Resonant current through a coherently coupled double dot

1. Premises and conventions

Two dots lie in series between a source, attached to dot L, and a drain, attached to dot R. The index α = L, R labels a dot and its lead. The elementary charge is e > 0, and the current I is e times the number of electrons entering the drain per unit time. T, w and ω are angular frequencies. Θ is the temperature.

P1. At most one extra electron. The double dot has three states: |0⟩ with no extra electron, and |L⟩ and |R⟩ with one extra electron in the left or right dot. Each dot contributes one orbital, valley and spin state. Excited states and states with two extra electrons are excluded.

P2. Coherent interdot coupling. The dot Hamiltonian is

H_D = (ħw/2)(|L⟩⟨L| − |R⟩⟨R|) + ħT(|L⟩⟨R| + |R⟩⟨L|).   (1)

Here ħw is the detuning, left level minus right level, and ħT is the interdot matrix element. The phase of |R⟩ is chosen so that T > 0. Energies are measured from the mean of the two levels.

P3. Flat leads. Each lead consists of non-interacting fermion modes c_αk with energies ħω_k. They fill the band |ω| < D with a constant density n_α per unit ω and couple to the adjacent dot with a constant real amplitude ħλ_α. Tunnelling conserves spin, so n_α counts modes of the spin selected in P1. With a_α = |0⟩⟨α|,

H = H_D + Σ_αk ħω_k c_αk† c_αk + ħ Σ_α (B_α† a_α + a_α† B_α),
B_α = λ_α Σ_k c_αk.   (2)

The operators a_α and a_α† change the electron number by one and anticommute with the lead operators at equal times. Define the rates

Γ_α = 2π λ_α² n_α > 0.   (3)

P4. Large bias. In the initial state |Ψ⟩ the source band is full, the drain band is empty and the double dot is in |0⟩. The limit D → ∞ is taken at fixed w, T, Γ_L and Γ_R. This represents dot levels inside the bias window whose distances from both chemical potentials are far above ħT, ħΓ_α and k_BΘ.

P5. No other coupling. Equation (2) is the whole Hamiltonian: there are no phonons and no charge noise.

2. Elimination of the leads

Work in the Heisenberg picture, dA/dt = (i/ħ)[H, A]. The anticommutation rules give [c_αk† a_α, c_αk] = −a_α, so

dc_αk/dt = −iω_k c_αk − iλ_α a_α.

Integrate from 0 to t, multiply by λ_α and sum over k:

B_α(t) = b_α(t) − i ∫₀^t K_α(t − t′) a_α(t′) dt′,
b_α(t) = λ_α Σ_k c_αk(0) exp(−iω_k t).   (4)

By P3 and (3) the kernel is

K_α(τ) = λ_α² Σ_k exp(−iω_k τ)
= (Γ_α/2π) ∫ exp(−iωτ) dω   (from −D to D)
= Γ_α sin(Dτ)/(πτ).

As D → ∞ it tends to Γ_α δ(τ). The kernel is even, and the integral in (4) covers τ ≥ 0, where its weight is ∫₀^∞ K_α dτ = Γ_α/2. Hence, for t > 0,

B_α = b_α − i(Γ_α/2) a_α,   B_α† = b_α† + i(Γ_α/2) a_α†.   (5)

The free fields b_α contain the lead operators at time 0. By P4 no electron can be removed from the drain or added to the source in |Ψ⟩:

b_R|Ψ⟩ = 0,   ⟨Ψ|b_R† = 0,
b_L†|Ψ⟩ = 0,   ⟨Ψ|b_L = 0.   (6)

A free field therefore drops out of an expectation value once it stands at the end of the product where (6) applies.

3. Master equation

Let X be a dot operator that conserves the dot charge, that is, a combination of |0⟩⟨0|, |L⟩⟨L|, |R⟩⟨R|, |L⟩⟨R| and |R⟩⟨L|. It commutes with the lead operators at equal times, so

dX/dt = (i/ħ)[H_D, X] + i Σ_α (B_α†[a_α, X] + [a_α†, X]B_α).   (7)

Drain term (index R suppressed on a and B). B† stands on the left and B on the right, as (6) requires. Insert (5) and take the expectation value:

i⟨B†[a, X] + [a†, X]B⟩
= (Γ_R/2)⟨−a†[a, X] + [a†, X]a⟩
= Γ_R ⟨a†Xa − ½(a†aX + Xa†a)⟩.   (8)

Source term (index L suppressed). Now (6) requires the opposite order. The two commutators change the dot charge by one and so anticommute with B and B†. Reorder first, then insert (5):

−i⟨[a, X]B† + B[a†, X]⟩
= (Γ_L/2)⟨[a, X]a† − a[a†, X]⟩
= Γ_L ⟨aXa† − ½(aa†X + Xaa†)⟩.   (9)

Define the dot density matrix ρ by ⟨X⟩ = Tr(ρX), with no elements between |0⟩ and the one-electron states. Equations (7)–(9) hold for every X, and the trace is cyclic. Therefore

dρ/dt = −(i/ħ)[H_D, ρ]
+ Γ_L (a_L†ρa_L − ½a_L a_L†ρ − ½ρa_L a_L†)
+ Γ_R (a_Rρa_R† − ½a_R†a_Rρ − ½ρa_R†a_R).   (10)

No expansion in T, Γ_L or Γ_R has been made, so their ratios are unrestricted.

The current follows in the same way. The drain number operator N_R = Σ_k c_Rk† c_Rk obeys dN_R/dt = i(a_R†B_R − B_R†a_R). This is already ordered for (6). By (5) each of the two terms contributes (Γ_R/2)⟨a_R†a_R⟩, and a_R†a_R = |R⟩⟨R|. Thus

I = eΓ_R ρ_RR.   (11)

4. Components

Write ρ_ij = ⟨i|ρ|j⟩. From (1),

[H_D, ρ]_LL/ħ = −[H_D, ρ]_RR/ħ = T(ρ_RL − ρ_LR),
[H_D, ρ]_LR/ħ = wρ_LR + T(ρ_RR − ρ_LL).

In the source term of (10), a_L†ρa_L = ρ_00|L⟩⟨L| and a_L a_L† = |0⟩⟨0|. This term moves probability from |0⟩ to |L⟩ and leaves ρ_LR unchanged.

In the drain term, a_Rρa_R† = ρ_RR|0⟩⟨0|. This term moves probability from |R⟩ to |0⟩. It also damps ρ_LR at the rate Γ_R/2, through its last member.

Set ρ_LR = u + iv with u and v real, so that ρ_RL = u − iv. Then

dρ_00/dt = −Γ_L ρ_00 + Γ_R ρ_RR,   (12a)
dρ_LL/dt = Γ_L ρ_00 − 2Tv,   (12b)
dρ_RR/dt = 2Tv − Γ_R ρ_RR,   (12c)
du/dt = wv − (Γ_R/2)u,   (12d)
dv/dt = −wu − (Γ_R/2)v + T(ρ_LL − ρ_RR).   (12e)

The first three equations sum to zero, which preserves ρ_00 + ρ_LL + ρ_RR = 1. By (12b) and (12c), 2Tv is the electron flux from L to R.

5. Stationary solution

Set all time derivatives to zero. Equations (12a–c) state that the same flux J crosses all three barriers:

J = Γ_L ρ_00 = 2Tv = Γ_R ρ_RR,   I = eJ.   (13)

Equation (12d) gives u = 2wv/Γ_R. Substitute this in (12e):

(Γ_R/2 + 2w²/Γ_R)v = T(ρ_LL − ρ_RR).

Solve for v and multiply by 2T:

J = W(ρ_LL − ρ_RR),   W = T²Γ_R/(w² + Γ_R²/4).   (14)

In the stationary state the coherent coupling thus acts as a rate W, equal in both directions. Equations (13) and (14) express the three populations through J:

ρ_00 = J/Γ_L,   ρ_RR = J/Γ_R,   ρ_LL = J/Γ_R + J/W.   (15)

Their sum is 1, which fixes J and makes the stationary solution unique:

1/J = 1/Γ_L + 2/Γ_R + 1/W.   (16)

The term 1/Γ_R occurs twice: once from ρ_RR itself, and once from ρ_LL, which must exceed ρ_RR by J/W to drive the flux.

Insert W and multiply (16) by T²Γ_R:

T²Γ_R/J = T²Γ_R/Γ_L + 2T² + Γ_R²/4 + w².

The stationary current under P1–P5 is therefore

I = eT²Γ_R / [T²(2 + Γ_R/Γ_L) + Γ_R²/4 + w²].   (17)

6. Consequences

Line shape. Equation (17) is a Lorentzian in w, centred on w = 0:

I = eT²Γ_R/(w² + Δ²),   Δ = (Γ_R/2)√(1 + η),
η = 8T²/Γ_R² + 4T²/(Γ_LΓ_R).   (18)

The full width at half maximum in detuning energy is 2ħΔ. The height and the area, integrated over all w, are

I(0) = 4eT²/[Γ_R(1 + η)],
∫ I dw = πeT²Γ_R/Δ = 2πeT²/√(1 + η).   (19)

Saturation. W grows with T, so by (16) the current rises monotonically with T. As T → ∞ it tends to eΓ_LΓ_R/(2Γ_L + Γ_R).

Dependence on the drain rate. At w = 0, equation (16) reads

1/J = 1/Γ_L + 2/Γ_R + Γ_R/(4T²).

Its derivative with respect to Γ_R is 1/(4T²) − 2/Γ_R². The peak current is therefore largest at Γ_R = 2√2 T. Beyond this value a faster drain lowers the current: it damps the coherence ρ_LR that carries the interdot flux.

Weak interdot coupling. Multiplying (16) by W gives

eW/I = 1 + W(1/Γ_L + 2/Γ_R) ≤ 1 + η,   (20)

with equality at w = 0, where W takes its largest value 4T²/Γ_R. For η ≪ 1, then,

I ≈ eW = eT²Γ_R/(w² + Γ_R²/4),   (21)

and eW exceeds I by a fraction of at most η. By (18), η ≪ 1 requires both T ≪ Γ_R and 4T² ≪ Γ_LΓ_R. In this limit the full width is ħΓ_R, the area is 2πeT², and Γ_L drops out. Also, since J < W, equation (15) gives 1 − ρ_LL = J(1/Γ_L + 1/Γ_R) < η: the extra electron waits in the left dot for most of the time.

7. Numerical illustration: spin-polarised Si/SiGe double dot with T ≪ Γ_R

Take a model of a Si/SiGe double dot with the assumed couplings

ħT = 0.2 μeV,   ħΓ_L = 2 μeV,   ħΓ_R = 4 μeV.

Assume further a g factor of 2, a valley splitting of 200 μeV with orbital excitations above it, and a charging energy of at least 1 meV for a second extra electron. All results below belong to this model.

The magnetic field is 2 tesla, which gives a Zeeman splitting gμ_B × field of 232 μeV. The temperature is Θ = 50 mK, so k_BΘ = 4.31 μeV. A bias V = 200 μV places the chemical potentials at ±eV/2. The detuning ranges up to |ħw| = 8 μeV.

The two levels ±ħw/2 then lie inside the bias window. The levels of the reversed spin, the upper valley and the second electron lie above it. Each of these levels is at least 96 μeV from both chemical potentials, more than 20 times the largest of k_BΘ, ħT, ħΓ_L and ħΓ_R. We adopt P1–P5 for this arrangement.

The couplings correspond to

T = 3.04 × 10⁸ s⁻¹,   Γ_L = 3.04 × 10⁹ s⁻¹,   Γ_R = 6.08 × 10⁹ s⁻¹,

so T/Γ_R = 0.050 and, from (18), η = 0.040. The current (17) and its weak-coupling form (21) are:

ħw = 0:   I = 9.36 pA,   eW = 9.74 pA
ħw = 2 μeV:   I = 4.77 pA,   eW = 4.87 pA
ħw = 4 μeV:   I = 1.93 pA,   eW = 1.95 pA
ħw = 8 μeV:   I = 0.571 pA,   eW = 0.573 pA

At resonance the populations (15) are ρ_00 = 0.0192, ρ_LL = 0.9712 and ρ_RR = 0.0096. One electron passes on average every 1/J = 17.1 ns. By (16) this time is the sum of 1/Γ_L = 0.329 ns, 2/Γ_R = 0.329 ns and 1/W = 16.5 ns, so the interdot step limits the current.

The resonance has a height of 9.36 pA, which (21) overestimates by 4.0 %, and a full width 2ħΔ = 4.08 μeV, against ħΓ_R = 4 μeV in the weak-coupling limit.

The height of the resonance first rises and then falls as the drain rate grows, shown here at fixed ħT = 0.2 μeV and ħΓ_L = 2 μeV. It follows the saturation current eΓ_LΓ_R/(2Γ_L + Γ_R) for a slow drain, reaches its maximum of 32.2 pA at ħΓ_R = 2√2 ħT = 0.566 μeV, and approaches the weak-coupling form (21) for a fast drain. The model, with ħΓ_R = 4 μeV, lies on the falling side, where the drain damps the coherence that carries the interdot flux.

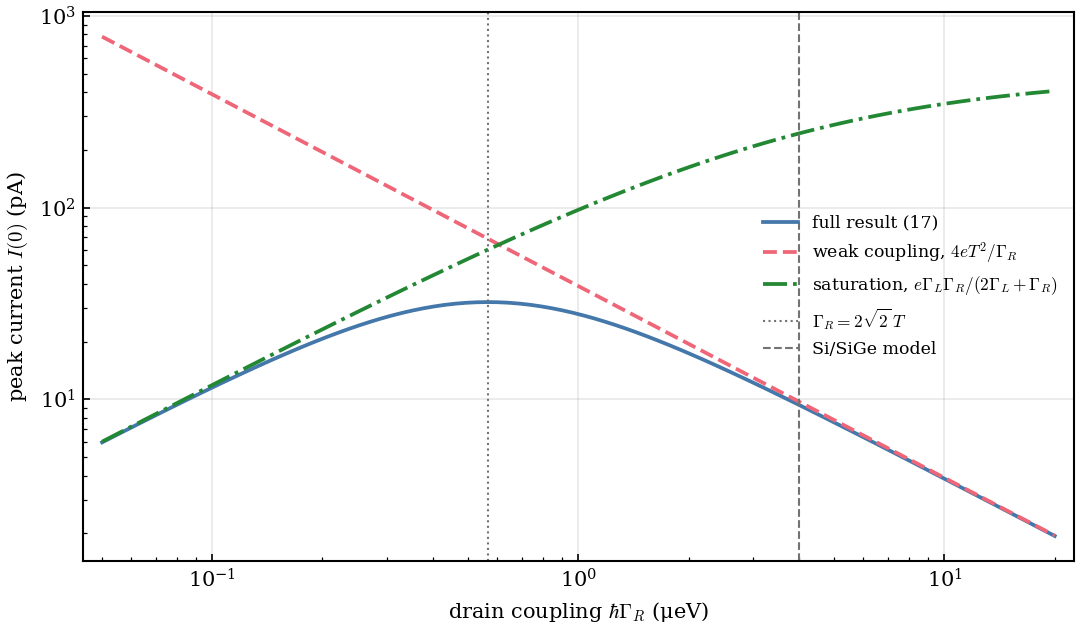

